SOLUTION KEY
Top-edge fringe between gate and contact: permittivity and counting width from a capacitance table

PROBLEM

A relaxed-pitch radio-frequency transistor is modelled in cross-section. A metal gate and a metal contact of equal height h face each other across a spacing s. Their top faces are level and flat, and run away from the gap without end. One dielectric of uniform permittivity ε = κε₀ fills the gap and the space above. The floor of the gap passes no flux. It follows the flux line that joins the lower edges of the two facing walls. The structure is uniform in the direction of the device width, so capacitances are stated per unit device width.

A statistical field calculation holds the gate at potential V and the contact at zero. It sums the charge on the facing gate wall and on the gate's top face out to a distance w from the top corner, and divides by V. The same w and the same dielectric were used in all runs, but neither w nor κ was recorded. The following values were made for this exercise and are rounded as data are.

Run | h (nm) | C (pF/m)
1 | 90 | 198.2
2 | 120 | 243.8
3 | 150 | 289.8
4 | 180 | 336.2
5 | 210 | 382.1

Each C carries an independent, normally distributed error of standard deviation σ = 0.2 pF/m, rounding included. The heights carry no error. The spacing is s = 30 nm with standard uncertainty u(s) = 0.2 nm. This error is common to all runs and independent of the errors in C.

(a) Derive C for h and w much larger than s. (8 marks)
(b) Infer κ and w. (6 marks)
(c) Correct w for the finite ratio w/s. (4 marks)
(d) Derive the uncertainties of κ and w and their correlation. (8 marks)
(e) State what a common scale error in C would do, and find the share of the fringe in run 3. (4 marks)

SOLUTION

(a) The capacitance formula

Put the origin midway between the top corners, with x horizontal and y upward, and let z = x + iy. The gate corner is at z = s/2 and the contact corner at z = −s/2. Continue the gap downward without end for the purpose of the mapping; the counted flux will be cut off at depth h afterwards.

The dielectric region is then a polygon with two corners of interior angle 3π/2, one vertex at the bottom of the gap and one at infinity above. Map it from the upper half of a t-plane, with the corners at t = ±1, the bottom of the gap at t = 0 and the region far above at t = ∞. The Schwarz-Christoffel formula gives

dz/dt = A √(t² − 1) / t.

The gate is the positive t-axis: 0 < t < 1 is its wall and t > 1 its top face. The contact is the negative axis.

The constant A follows from the width of the gap. For |t| < 1 the root continued through the upper half-plane from t > 1 is i√(1 − t²). On a half circle t = ρ exp(iθ) with ρ < 1, running from θ = 0 to π,

Δz = −A ∫₀^π √(1 − ρ² exp(2iθ)) dθ = −πA,

because every power of exp(2iθ) in the expansion of the root integrates to zero. As ρ → 0 this path crosses the gap from gate to contact, so Δz = −s and

A = s/π.

Integration from the gate corner, t = 1, gives two real relations. At distance w along the top face the parameter t_w > 1 obeys

πw/s = √(t_w² − 1) − arccos(1/t_w).   (1)

At depth h on the wall the parameter t_h < 1 obeys

πh/s = ln[(1 + √(1 − t_h²))/t_h] − √(1 − t_h²).   (2)

The potential is V on the positive t-axis and zero on the negative one, so

φ = V[1 − arg(t)/π].

Its harmonic conjugate is, up to sign and a constant, (V/π) ln|t|. Flux lines are therefore the half circles |t| = constant. The flux per device width between two of them is ε times the difference of the conjugate function. The charge counted on the gate lies between t_h and t_w, hence

C = (ε/π) ln(t_w/t_h).   (3)

The map is symmetric under reflection in x = 0. The flux line that leaves the gate's top face at distance w from its corner thus ends on the contact's top face at distance w from the other corner.

Now use h ≫ s and w ≫ s. For small t_h, equation (2) becomes

πh/s = ln(2/t_h) − 1 + t_h²/4 + …,

so that ln(1/t_h) → πh/s + 1 − ln 2. For large t_w, equation (1) becomes

πw/s = t_w − π/2 + 1/(2t_w) + …,

so that ln t_w → ln(πw/s). Insertion in (3) gives

C = εh/s + (ε/π)[1 + ln(πw/(2s))].   (4)

The first term is the parallel-plate part. Of the bracket, ln(πw/s) is the charge on the top face, and 1 − ln 2 is the surplus charge on the wall near its corner.

Check of the cut at depth h. In run 1, which has the smallest h, the term t_h²/4 equals 8.8 × 10⁻¹⁰. Dropping it changes C by 1.3 × 10⁻⁸ pF/m, which is less than a millionth of σ. The flux line |t| = t_h that forms the floor rises midway by (s/π)t_h²/2 above its ends, to leading order in t_h. In run 1 this is 1.7 × 10⁻⁸ nm.

Marks: map 2, constant A 1, relations (1) and (2) 2, charge (3) 1, limits and result 2.

(b) Inference of κ and w

Equation (4) is a straight line in h,

C = mh + b, with m = ε/s and b = (ε/π)[1 + ln(πw/(2s))].

The quotient

r = b/m = (s/π)[1 + ln(πw/(2s))]

is a length that does not contain ε. It is the extra wall height that would carry the fringe charge in a uniform field V/s. The two unknowns therefore separate:

κ = ms/ε₀,   (5)
w₀ = (2s/π) exp(πr/s − 1).   (6)

The subscript marks the value that follows from the limiting formula (4).

All errors in C have the same standard deviation, so the unweighted least-squares line is used. With means h̄ and C̄ and with S = Σ(hᵢ − h̄)²,

m = Σ(hᵢ − h̄)Cᵢ / S and b = C̄ − mh̄.

The data give

h̄ = 150 nm, C̄ = 290.02 pF/m, S = 9000 nm²,
m = 1.5340 pF/m per nm,
b = 59.92 pF/m,
r = 39.06 nm.

From (5) and (6),

κ = 5.198,
w₀ = 419.9 nm.

Test of the line. The residuals Cᵢ − mhᵢ − b in runs 1 to 5 are 0.22, -0.20, -0.22, 0.16 and 0.04 pF/m. Their squares divided by σ² sum to χ² = 4.1. Five data and two fitted constants leave 3 degrees of freedom, for which χ² has mean 3 and standard deviation √6. The value found lies within one standard deviation of the mean, so the data are compatible with a straight line and the stated σ.

Compared with the parallel-plate part mh alone, the fitted line mh + b lies higher by the same b = 59.92 pF/m at every wall height. Both are plotted against h together with the five data, for the fixed spacing s = 30 nm and the common w and κ of the runs. The data follow the upper line, which is extended below the smallest measured height to show its intercept b at h = 0.

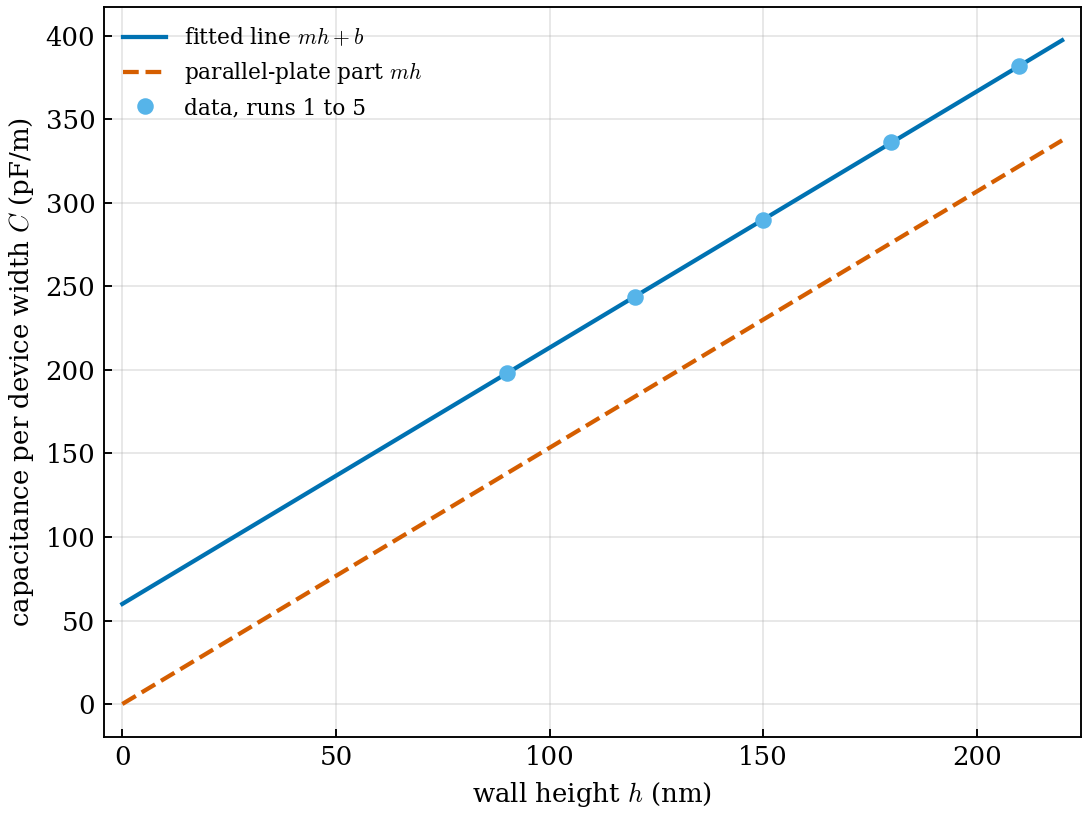

Marks: separation of the unknowns 2, fit 2, values 1, test of the line 1.

(c) Correction for finite w/s

The fit determines t_w without the limit w ≫ s. Equation (3), with the limiting form of t_h checked in part (a), reads

C = εh/s + (ε/π)(1 − ln 2 + ln t_w).

It has the same slope as (4), and its intercept gives

t_w = 2 exp(πr/s − 1).   (7)

Here t_w = 43.98. The unabridged relation (1) then gives

w = (s/π)[√(t_w² − 1) − arccos(1/t_w)] = 405.0 nm.   (8)

Comparison of (6) and (7) shows that w₀ = st_w/π. By the expansion of (1),

w₀ − w = s/2 − s/(2πt_w) + ….

The limiting formula thus overstates w by nearly half the spacing, here by 14.9 nm. Part (d) shows that this shift exceeds the uncertainty that w inherits from the errors in C, so (8) is the value to report. The permittivity is unaffected, because (5) contains neither the intercept nor w.

Marks: equation (7) 2, value of w 1, size of the shift 1.

(d) Propagation of errors

Errors in C. Since Σ(hᵢ − h̄) = 0, the errors of C̄ and m are uncorrelated. Their standard deviations are

u(C̄) = σ/√5 and u(m) = σ/√S.

Write r = C̄/m − h̄. To first order,

δr = δC̄/m − (C̄/m)(δm/m),

and therefore

u(r)² = σ²/(5m²) + (C̄/m)² σ²/(m²S).   (9)

The two contributions to u(r) are 0.058 nm from the mean and 0.26 nm from the slope, together 0.27 nm. The slope dominates because the line is extrapolated from h̄ to C = 0, over the length C̄/m = h̄ + r = 189 nm.

The step from r to w magnifies this error. Equation (1) gives dw/d(ln t_w) = (s/π)√(t_w² − 1), and (7) gives ∂(ln t_w)/∂r = π/s. Hence

∂w/∂r = √(t_w² − 1) = 44.0.   (10)

Each nanometre of error in r becomes this many nanometres in w. The errors in C thus give w a standard uncertainty of 11.7 nm, which is less than the shift found in part (c).

Error in the spacing. The fitted m and r do not depend on the value taken for s. From (5),

∂κ/∂s = κ/s.

From (7) and (8), at fixed r,

∂w/∂s = [w − r√(t_w² − 1)]/s = −43.7.   (11)

The first term comes from the scale factor s/π and the second from the exponent. The second prevails, so a spacing taken too large yields a w that is too small. The contribution to the uncertainty of w is 8.75 nm.

Combination. The spacing error is independent of the errors in C, so the squares add:

u(κ)² = (κσ/(m√S))² + (κu(s)/s)²,
u(w)² = (t_w² − 1)u(r)² + (∂w/∂s)²u(s)².

Source | in κ | in w (nm)
Errors in C | 0.0071 | 11.7
Error in s | 0.035 | 8.75
Combined | 0.035 | 14.6

The spacing limits κ, whereas the errors in C are the larger source for w. A smaller σ would therefore lower u(w) towards the spacing term, while u(κ) cannot fall below κu(s)/s at the given u(s).

Correlation. Both sources contribute a negative covariance of κ and w. A slope error enters κ with a positive sign and r with a negative one. A spacing error enters κ with a positive sign and w, by (11), with a negative one. The covariance is

cov(κ, w) = −(s/ε₀)√(t_w² − 1)(C̄/m²)σ²/S + (κ/s)(∂w/∂s)u(s)².

Division by u(κ)u(w) gives the correlation coefficient −0.74.

Check of the linear treatment. By (7) and (10), ∂²w/∂r² = πt_w²/[s√(t_w² − 1)]. Since r = C̄/m − h̄ is not linear in m, the slope error shifts the mean of r by (C̄/m)(u(m)/m)² to second order. The errors in C therefore displace the mean of w by half the second derivative times u(r)², plus ∂w/∂r times the shift of r, together 0.18 nm. This is less than a fiftieth of u(w), so the first-order result for these errors stands.

Result:

κ = 5.20 ± 0.04,
w = 405 nm ± 15 nm.

Marks: equation (9) 2, derivatives (10) and (11) 3, combination 2, correlation 1.

(e) Common scale error and share of the fringe

Let every C be multiplied by the same factor 1 + γ. Then m and b are both multiplied by 1 + γ, and r = b/m is unchanged. By (7) and (8), w is unchanged too, while (5) shows that κ is multiplied by 1 + γ. A common scale error therefore falls entirely on the permittivity. A common additive error δC₀ acts differently: it leaves m and κ unchanged, shifts r by δC₀/m and, to first order, shifts w by √(t_w² − 1) δC₀/m.

The share of the fringe in the fitted capacitance is

b/(mh + b) = r/(h + r),

which is independent of κ. For run 3 it is 20.7 percent. The top-edge correction thus acts as 39.1 nm of additional wall height, and its share falls as h grows at fixed s and w.

Marks: scale error 2, share of the fringe 2.